# Inferring γ, the source temperature and the Mach-number constant from readings along an O₂ free jet

## Question

Oxygen expands from a reservoir through a sampling cone with an orifice of diameter $d=$ 1 mm into a pumped stage. On the jet axis, at distance $x$ from the orifice, I have the mean flow speed $u$ and the temperature $T$ given by the width of the velocity distribution. The readings are made up for this exercise and rounded as data would be.

| $x$ / mm | $T$ / K | $u$ / (m/s) |
|---|---|---|
| 4 | 55.1 | 826 |
| 6 | 39.0 | 845 |
| 9 | 28.1 | 853 |
| 13 | 21.2 | 864 |
| 20 | 14.7 | 868 |

Each $T$ has a relative standard error of 0.01 and each $u$ one of 0.003, all independent. The reservoir pressure is $p_0=$ 100000 Pa, but I don't know the reservoir temperature $T_0$.

Far from the orifice I expect $T\propto x^{-2(\gamma-1)}$ and $M=A\,(x/d)^{\gamma-1}$. Can I get $\gamma$, $T_0$ and $A$ from this table, and how do the errors carry through? Are there still collisions at my last station?

## Answer

Yes. Plot $\ln T$ against $\ln(x^2u)$ instead of $\ln x$. The slope then gives $\gamma$ without $T_0$, the energy balance gives $T_0$, and the height of the line gives $A$.

### The model

I take an ideal gas with constant $\gamma$ in steady, adiabatic, inviscid flow, undisturbed by the gas in the stage. The streamlines near the axis are straight and start from the centre of the orifice. The molecular mass is $m=$ 31.998 amu, and $k$ is Boltzmann's constant.

The energy balance along a streamline from the reservoir, where the gas is at rest, is

$$\frac{m u^2}{2}+\frac{\gamma}{\gamma-1}kT=\frac{\gamma}{\gamma-1}kT_0 .$$

With $M^2=mu^2/(\gamma kT)$ this becomes

$$\frac{T}{T_0}=\left[1+\frac{\gamma-1}{2}M^2\right]^{-1},\qquad u\to u_\infty=\sqrt{\frac{2\gamma kT_0}{(\gamma-1)m}}\quad\text{as }T\to0 .$$

A stream tube has a cross-section proportional to $x^2$, so $n u x^2$ is constant, where $n$ is the number density. The isentropic law is $T\propto n^{\gamma-1}$. Together they give

$$T\propto (x^2u)^{-(\gamma-1)} .$$

Once $u$ is close to $u_\infty$, this is your law $T\propto x^{-2(\gamma-1)}$. In the same limit $M^2\to 2T_0/[(\gamma-1)T]$, so $M$ grows as $x^{\gamma-1}$. Matching the constant to $M\to A(x/d)^{\gamma-1}$ gives

$$\frac{T_0}{T}=\frac{\gamma-1}{2}A^2\left(\frac{x^2u}{d^2u_\infty}\right)^{\gamma-1}.$$

This form keeps the change of $u$ along the jet.

### Step 1: γ from the slope

Number the stations $j=1,\dots,N$ with $N=5$ and define

$$Z_j=\ln\frac{x_j^2u_j}{d^2u_*},\qquad Y_j=\ln\frac{T_j}{T_*},\qquad w_j=\frac{Z_j-\bar Z}{\sum_i(Z_i-\bar Z)^2}.$$

A bar denotes the mean over stations. The references $u_*=1$ m/s and $T_*=1$ K make the arguments dimensionless and don't affect the slope. Least squares gives

$$\gamma-1=-\sum_j w_jY_j ,$$

so $\gamma=$ 1.401. The scatter about the line, with $N-2$ degrees of freedom, is 0.0099 in $\ln T$, to be compared with the stated 0.01.

Do the five readings follow a single power law in $x^2u$? The plot shows $T$ against $x^2u/d^2$ on logarithmic axes, for $d=$ 1 mm, together with the least-squares line of slope $-(\gamma-1)$. The points lie close to the line from the first station to the last, with no visible bend.

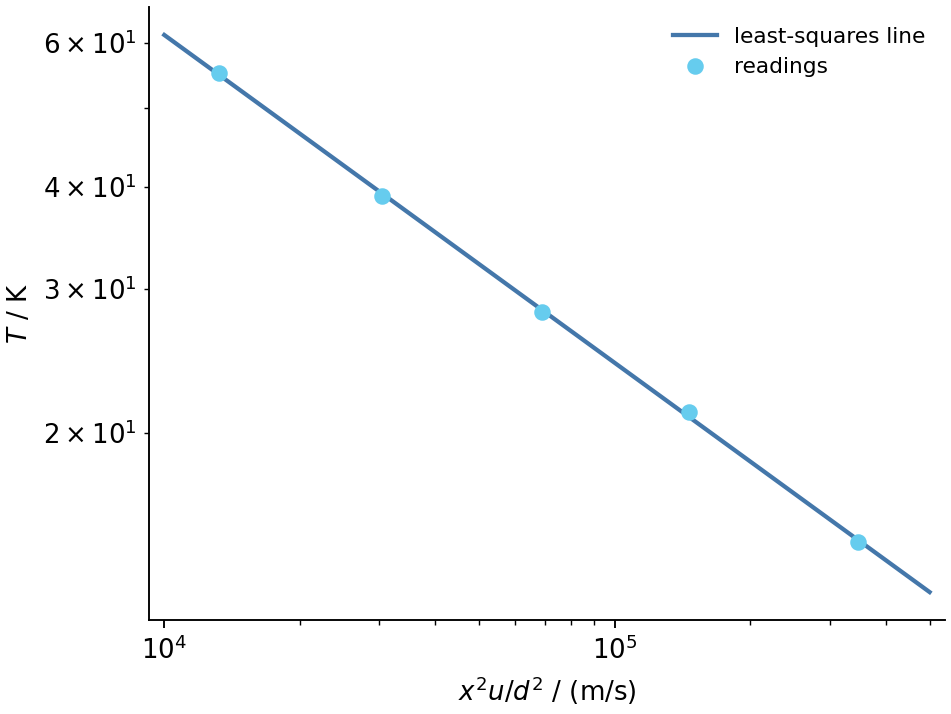

A fit against $2\ln x$ would have given 1.407. The speed still rises along the jet, so $x^2u$ grows faster than $x^2$ and the plain plot is too steep. Here that shift exceeds the standard error of $\gamma$ found below.

### Step 2: T₀ from the energy balance

Each station gives its own estimate of the reservoir temperature:

$$T_{0,j}=T_j+\theta_j,\qquad \theta_j=\frac{\gamma-1}{2\gamma}\,\frac{m u_j^2}{k}.$$

| $x$ / mm | $\theta_j$ / K | $T_j+\theta_j$ / K |
|---|---|---|
| 4 | 376 | 431 |
| 6 | 394 | 433 |
| 9 | 401 | 429 |
| 13 | 411 | 433 |
| 20 | 415 | 430 |

The mean is $T_0=$ 431 K, which corresponds to $u_\infty=$ 884 m/s.

### Step 3: A from the height of the line

The least-squares line passes through $(\bar Z,\bar Y)$. Let $T_G=T_*e^{\bar Y}$ and $q_G=u_*e^{\bar Z}$ be the geometric means of $T_j$ and $x_j^2u_j/d^2$. Since $2T_0/(\gamma-1)=mu_\infty^2/(\gamma k)$,

$$A^2=\frac{m u_\infty^2}{\gamma kT_G}\left(\frac{q_G}{u_\infty}\right)^{-(\gamma-1)} .$$

This gives $A=$ 3.64.

As a check, put the three parameters back into the model at $x=$ 4 mm. It returns 54.9 K and 826 m/s, against readings of 55.1 K and 826 m/s.

### How the errors carry through

Write $\varepsilon_j=\delta T_j/T_j$ and $\eta_j=\delta u_j/u_j$, and keep first order in these errors and in the fit residuals. An error $\varepsilon_j$ moves a point vertically. An error $\eta_j$ moves it horizontally, which on a line of slope $-(\gamma-1)$ acts like a vertical shift of $(\gamma-1)\eta_j$. Hence

$$\delta\gamma=-\sum_jw_j\left[\varepsilon_j+(\gamma-1)\eta_j\right],\qquad
\sigma_\gamma^2=\frac{\sigma_T^2+(\gamma-1)^2\sigma_u^2}{\sum_j(Z_j-\bar Z)^2},$$

where $\sigma_T$ and $\sigma_u$ are the relative standard errors of the readings.

For $T_0$, the derivative of $(\gamma-1)/(2\gamma)$ is $1/(2\gamma^2)$. Therefore

$$\delta T_0=\frac1N\sum_j\left(T_j\varepsilon_j+2\theta_j\eta_j\right)+D\,\delta\gamma,\qquad D=\frac{m\,\overline{u^2}}{2k\gamma^2}.$$

Here $D=$ 710 K, so an error of one hundredth in $\gamma$ moves $T_0$ by 7.1 K.

For $A$, take the logarithm of the formula in step 3 and let $u_\infty$ vary with the data and with $\gamma$:

$$\delta\ln A=\frac1{2N}\sum_j\left\{\left[\frac{(\gamma+1)T_j}{2T_0}-1\right]\varepsilon_j+\left[\frac{(\gamma+1)\theta_j}{T_0}-(\gamma-1)\right]\eta_j\right\}-G\,\delta\gamma,$$

$$G=\frac12\left[\frac1\gamma+\ln\frac{q_G}{u_\infty}+\frac{(\gamma+1)\bar T}{2\gamma(\gamma-1)T_0}\right].$$

Here $G=$ 2.60. The logarithm in it comes from extending the line from the middle of the data back to $x=d$.

The same reading enters both directly and through $\delta\gamma$. So insert $\delta\gamma$ first, collect the coefficient of each $\varepsilon_j$ and $\eta_j$, and only then add squares. For $T_0$ this gives

$$\sigma_{T_0}^2=\sigma_T^2\sum_j\left(\frac{T_j}{N}-Dw_j\right)^2+\sigma_u^2\sum_j\left(\frac{2\theta_j}{N}-(\gamma-1)Dw_j\right)^2 .$$

The sum for $\ln A$ is built in the same way, and $\sigma_A=A\,\sigma_{\ln A}$.

| Parameter | Value | Standard error |
|---|---|---|
| $\gamma$ | 1.401 | 0.004 |
| $T_0$ / K | 431 | 3.0 |
| $A$ | 3.64 | 0.04 |

A rigid diatomic molecule has three translational and two rotational quadratic degrees of freedom, hence $\gamma=7/5$ in classical equipartition. The fitted value agrees with this within one standard error. The errors of $\gamma$ and $A$ are linked: the product $G\sigma_\gamma$ amounts to more than nine tenths of $\sigma_{\ln A}$, and a value of $\gamma$ that is too high makes $A$ too low.

Two systematic errors behave differently:

- **A common scale error in $T$.** If all $\varepsilon_j$ are equal, $\gamma$ doesn't change, because $\sum_jw_j=0$. The error remains in $T_0$ and $A$ through the direct terms.
- **A zero error in $x$.** If the true distances are $x_j+\delta$, then $Z_j$ changes by $2\delta/x_j$ to first order, and the corrected $\gamma$ differs by
$$\Delta\gamma=-2(\gamma-1)\,\delta\sum_j\frac{w_j}{x_j}.$$
For an assumed $\delta=$ 0.1 mm this is 0.0049, more than the standard error from the scatter. The position of the orifice therefore has to be known to better than this $\delta$ if the quoted error of $\gamma$ is to stand.

### Are there collisions left at the last station?

Take hard spheres with an assumed collision cross-section $\sigma=$ 0.5 nm². The mean relative speed in a Maxwellian gas is $\sqrt{16kT/(\pi m)}$, so the mean number of collisions a molecule still has ahead of it at $x$ is

$$\mathcal N(x)=\int_x^\infty n\sigma\sqrt{\frac{16kT}{\pi m}}\;\frac{dx'}{u_\infty}.$$

I use the far-field law for $T$, with $u=u_\infty$, and $n=(p_0/kT_0)(T/T_0)^{1/(\gamma-1)}$. Then $n$ falls as $x^{-2}$ and the relative speed as $x^{-(\gamma-1)}$. The integrand falls as $x^{-(\gamma+1)}$, and the integral is finite:

$$\mathcal N(x)=\frac{n(x)\,\sigma\,x}{\gamma u_\infty}\sqrt{\frac{16kT(x)}{\pi m}}\;\propto x^{-\gamma}.$$

At $x=$ 20 mm it equals 4.2, so in this model your last station still has more than one collision per molecule to come. The value one is reached at

$$x_1=x_5\,\mathcal N(x_5)^{1/\gamma},$$

which is 55 mm. Free flight changes no molecule's velocity, so the cooling law needs collisions to act. Beyond $x_1$ the model leaves each molecule fewer than one on average, and I wouldn't extend the fitted line past that distance.